# When silicon conducts beneath the holes of a PtSi film

Take a PtSi film in which agglomeration has left isolated circular openings. If the openings are insulating, do not overlap and cover a fraction $f$ of the area at random positions, the two-dimensional Maxwell estimate of the sheet resistance is

$$\frac{R_s}{R_0}=\frac{1+f}{1-f}=1+2f+O(f^2),$$

where $R_0$ is the sheet resistance without holes. The assumption examined here is the word *insulating*. The film lies on silicon, and if that silicon is doped, current can leave the film, pass beneath an opening and return. The following sections locate the assumption in the derivation, remove it, and evaluate the correction for a model PtSi film.

## Where the assumption enters

Start with the film alone, a uniform sheet of conductance $g_f=1/R_f$. Far from a hole of radius $a$ let the potential be $E_0x$, with $x=r\cos\theta$ measured from the hole's centre. Charge conservation gives $\nabla^2V=0$ outside the hole, with the solution

$$V=E_0\left(r+\frac{p\,a^2}{r}\right)\cos\theta .$$

The number $p$ measures how strongly the hole disturbs its surroundings. An insulating hole lets no current cross its rim, so $\partial V/\partial r=0$ at $r=a$. This gives $1-p=0$, hence $p=1$. **The assumption enters here, as the statement that all the current must go around the hole.**

The next step turns $p$ into a sheet resistance. Place $N$ holes in a large disc of radius $B$, so that $f=Na^2/B^2$. Let each hole respond to the slope $E_0$ as if it were alone. Far outside the disc the disturbances add up to

$$E_0\,\frac{N p a^2}{r}\cos\theta=E_0\,\frac{p f B^2}{r}\cos\theta .$$

Now replace the perforated disc by a uniform disc of sheet conductance $G_e$ in a surrounding sheet of conductance $G$. Continuity of potential and of radial current at $r=B$ gives a disturbance $E_0\,qB^2\cos\theta/r$ with

$$q=\frac{G-G_e}{G+G_e}.$$

Both discs look the same from afar if $q=pf$. Therefore

$$\frac{R_s}{R_0}=\frac{G}{G_e}=\frac{1+pf}{1-pf}. \tag{1}$$

With $p=1$ this is the insulating-hole formula. Removing the assumption thus means finding a new $p$; the rest of the argument is kept.

## A film that shares its current with silicon

Let the doped silicon below the film be a sheet of resistance $R_d$ and conductance $g_d=1/R_d$, the same beneath film and openings. It is isolated from the substrate. The contact between film and silicon is ohmic, with specific contact resistivity $\rho_c$. Both layers are treated as thin, so each has one potential at each point of the plane: $V_f$ in the film and $V_d$ in the silicon.

The current passing down through unit area is $(V_f-V_d)/\rho_c$. Charge conservation in the two layers reads

$$g_f\nabla^2V_f=\frac{V_f-V_d}{\rho_c},\qquad g_d\nabla^2V_d=-\frac{V_f-V_d}{\rho_c}.$$

Define

$$G=g_f+g_d,\qquad \eta=\frac{g_d}{g_f}=\frac{R_f}{R_d},\qquad \Phi=\frac{g_fV_f+g_dV_d}{G},\qquad u=V_f-V_d .$$

From here on, $R_0=1/G$ is the sheet resistance of the hole-free *stack*, film and silicon in parallel. Adding the two balances, and subtracting them after division by $g_f$ and $g_d$, gives two separate equations:

$$\nabla^2\Phi=0,\qquad \nabla^2u=\frac{u}{\lambda^2},\qquad \lambda=\sqrt{\frac{\rho_c}{R_f+R_d}} .$$

The length $\lambda$ is the transfer length of the stack: it sets the distance over which current is exchanged between the layers. The individual potentials follow from

$$V_f=\Phi+\frac{\eta}{1+\eta}\,u,\qquad V_d=\Phi-\frac{1}{1+\eta}\,u .$$

## Solving for one opening

Outside the opening, the solution that approaches $E_0x$ in both layers is

$$\Phi=E_0\left(r+\frac{p\,a^2}{r}\right)\cos\theta,\qquad u=c\,E_0a\,\frac{K_1(r/\lambda)}{K_1(a/\lambda)}\cos\theta,$$

with the modified Bessel function $K_1$, which decays at large $r$. Inside the opening there is silicon but no film, so $\nabla^2V_d=0$ and the solution regular at the centre is $V_d=s\,E_0\,r\cos\theta$.

The rim conditions need the logarithmic slope of $u$. With $z=a/\lambda$,

$$\kappa=-\frac{z\,K_1'(z)}{K_1(z)}=1+\frac{z\,K_0(z)}{K_1(z)} .$$

Three conditions hold at $r=a$. No current leaves the film's edge sideways, the silicon potential is continuous, and so is the radial current in the silicon:

$$1-p=\frac{\eta\,\kappa\,c}{1+\eta},$$

$$s=1+p-\frac{c}{1+\eta},$$

$$s=1-p+\frac{\kappa\,c}{1+\eta}.$$

The first condition shows what has changed. The film still has an insulating edge, but the film's edge no longer blocks the total current, because part of it flows in the silicon.

Subtracting the third condition from the second gives

$$c=\frac{2p(1+\eta)}{1+\kappa}.$$

Insertion into the first gives $1-p=\delta\,p$, or

$$p=\frac{1}{1+\delta},\qquad \delta=\frac{2\eta\,\kappa}{1+\kappa}. \tag{2}$$

The silicon changes $p$ only through the number $\delta$.

### Two limits

Since $K_0$ and $K_1$ are positive, $\kappa>1$ for every finite radius, and so

$$\eta<\delta<2\eta .$$

* **Opening much smaller than the transfer length.** Here $\kappa\to1$, $\delta\to\eta$ and $p\to g_f/G$. To first order in $f$, equation (1) becomes $G_e=g_d+g_f(1-2f)$. The layers act as independent parallel sheets, and the film alone suffers from its holes.
* **Opening much larger than the transfer length.** Here $\kappa\to\infty$, $\delta\to2\eta$ and $p\to(G-g_d)/(G+g_d)$. This is the expression for $q$ with $G_e$ replaced by $g_d$: the opening acts as a disc of bare silicon set into the stack, and the transfer of current costs nothing.

### A second route to the dilute limit

The coefficient of $f$ can also be found without the large disc. The silicon potential exists everywhere and is continuous, so its mean gradient is the macroscopic slope. Let $\mathbf J$ be the total sheet current density. Outside the openings $\mathbf J+G\nabla V_d=-g_f\nabla u$; inside them $\mathbf J+G\nabla V_d=g_f\nabla V_d$.

Integrate the $x$ component around one opening. The inside contributes $g_f\,s\,E_0\,\pi a^2$. The outside contributes $g_f\,c\,E_0\,\pi a^2$, because the angular integral leaves $-g_f\pi\int_a^\infty \frac{d}{dr}(rU)\,dr$ with $u=U(r)\cos\theta$ and $U(a)=cE_0a$. To first order in $f$,

$$G_e=G-f\,g_f\,(s+c).$$

The rim conditions give $g_f(s+c)=2pG$, so $G_e/G=1-2pf$ and $R_s/R_0=1+2pf$. This agrees with the expansion of equation (1).

## The first correction

Insert equation (2) into equation (1):

$$\frac{R_s}{R_0}=1+\frac{2f}{1-f+\delta}. \tag{3}$$

With $\delta=0$ the insulating result returns. Expanding in $\delta$ gives the first correction,

$$\Delta_1=-\frac{2f\,\delta}{(1-f)^2}=-\frac{4f\,\eta\,\kappa}{(1-f)^2(1+\kappa)} . \tag{4}$$

It is negative: the silicon shunt reduces the relative rise caused by the holes. The full change contained in equation (3) is

$$\Delta=-\frac{2f\,\delta}{(1-f)(1-f+\delta)},$$

so the first correction overstates the change by the factor $1+\delta/(1-f)$. As a share of the insulating rise $2f/(1-f)$, the full reduction is $\delta/(1-f+\delta)$.

## Size in the PtSi film

Consider openings of radius $a$ = 100 nm that cover an area fraction $f$ = 0.1. The model uses an assumed film sheet resistance $R_f$ = 10 Ω per square, an assumed silicon sheet resistance $R_d$ = 200 Ω per square, and an assumed contact resistivity $\rho_c$ = 10⁻⁸ Ω cm². The results below belong to this model.

**Step 1: the shunt ratio and the transfer length.** The ratio is $\eta$ = 0.0500, and $\lambda$ = 69.0 nm. The opening therefore has $a/\lambda$ = 1.45, between the two limits.

**Step 2: the rim slope.** The Bessel functions give $\kappa$ = 2.11, hence $\delta$ = 0.0678 and $p$ = 0.936.

**Step 3: the sheet resistance.**

| Quantity | Value |
|---|---|
| $R_s/R_0$, insulating openings | 1.222 |
| First correction $\Delta_1$, equation (4) | −0.0167 |
| Full change $\Delta$ | −0.0156 |
| $R_s/R_0$, equation (3) | 1.207 |

The shunt removes 7.01 percent of the rise that insulating openings would cause.

**Step 4: the current beneath an opening.** Across the diameter perpendicular to the flow, the silicon carries the fraction $\eta s/(1+\eta)$ of the current that the undisturbed stack would carry through the same width. Here $s$ = 1.33, and the fraction is 6.35 percent. Without the opening the silicon's share is 4.76 percent.

**Step 5: the separation of the openings.** In a square array of the same density, the gap between neighbouring rims is $a(\sqrt{\pi/f}-2)$ = 360 nm. Over this distance from a rim, the amplitude of $u$ for a single opening falls to 0.217 percent of its rim value. Random positions also produce closer pairs. For fixed $a$ and $\lambda$, the number of pairs within a fixed distance grows as $f^2$, so they leave the coefficient $2p$ of the linear term unchanged.

### Dependence on the radius

The coefficient $2p$ belongs to a single opening, so it can be compared at different radii without specifying a spacing. With the same three assumed resistance parameters:

| Radius in nm | $a/\lambda$ | $\delta$ | Dilute coefficient $2p$ |
|---|---|---|---|
| 25 | 0.362 | 0.0541 | 1.90 |
| 100 | 1.45 | 0.0678 | 1.87 |
| 400 | 5.80 | 0.0864 | 1.84 |

Along the table $\delta$ rises and $2p$ falls. A larger opening gives the current more room to enter the silicon relative to the transfer length. At equal area fraction, the larger openings in this table thus raise the resistance less in the dilute limit. The insulating formula has no such dependence on radius.

The dilute coefficient $2p$ falls smoothly with the opening radius, from a plateau near $2/(1+\eta)$ = 1.90 for small openings towards $2/(1+2\eta)$ = 1.82 for large ones, and the marked transfer length lies within the descent. The curve is drawn for fixed $R_f$ = 10 Ω per square, $R_d$ = 200 Ω per square and $\rho_c$ = 10⁻⁸ Ω cm². It stays below the insulating value of 2 at every radius shown.

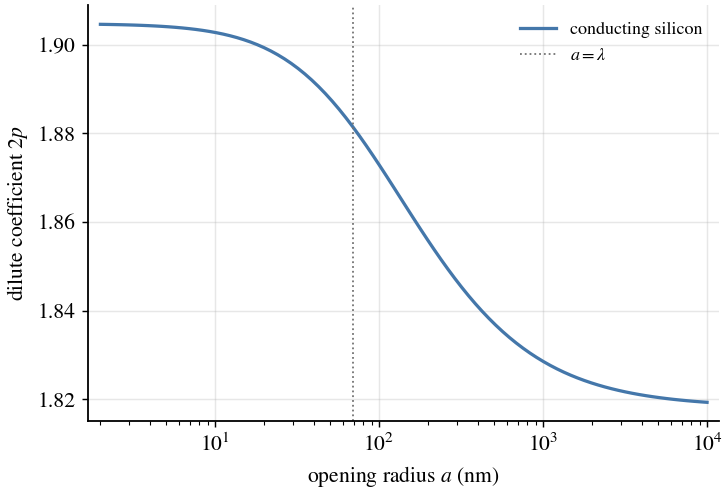

### If the contact resistivity is unknown

The bounds $\eta<\delta<2\eta$ need the two sheet resistances but not $\rho_c$. For the film above, equation (3) then places $R_s/R_0$ between 1.200 and 1.211. An unknown contact resistivity can change $\delta$ by less than a factor of two.

## Reading a hole fraction from a resistance

Suppose that $R_s/R_0=m$ is measured and the openings are taken as insulating. Solving the insulating formula gives the apparent fraction

$$f_{\text{app}}=\frac{m-1}{m+1}.$$

Equation (1) contains $f$ in the combination $pf$, so $f_{\text{app}}=pf$, and the corrected fraction is

$$f=(1+\delta)\,f_{\text{app}} .$$

For a made-up reading $m$ = 1.2 and the model values above at radius 100 nm, the apparent fraction is 0.0909 and the corrected one is 0.0971. Ignoring the silicon makes the film look more complete than it is.

The reference must be the hole-free stack. Its sheet resistance is $R_0=R_f/(1+\eta)$ = 9.52 Ω per square, below $R_f$. Dividing a stack measurement by $R_f$ mixes two effects: the parallel path that exists even without holes, and the changed response of each opening. Equation (4) describes the second.

## What the correction does not repair

The insulating formula remains finite for every $f<1$. A square array of touching circular openings has $f=\pi/4$ and cuts the film into separate islands. If the openings and everything below the film are insulating, the sheet resistance is then infinite, whereas the formula gives $R_s/R_0$ = 8.32. The estimate therefore does not describe the loss of percolation.

With conducting silicon the islands remain connected through the lower layer. Since adding a conductor cannot raise the resistance of a linear network, the stack obeys $R_s\le R_d$ for any pattern of openings, which means

$$\frac{R_s}{R_0}\le1+\frac1\eta .$$

Equation (3) tends to $1+2/\delta$ as $f\to1$. Because $\delta<2\eta$, this exceeds the bound for every finite $a/\lambda$. The shunt correction thus changes the response of isolated openings, but it does not turn the Maxwell estimate into a description of a film that has broken into islands.

For isolated openings the procedure is short: compute $\eta$ from the two sheet resistances, $\lambda$ from the contact resistivity, $\kappa$ from the radius, and then $\delta$. The linear coefficient changes from $2$ to $2/(1+\delta)$.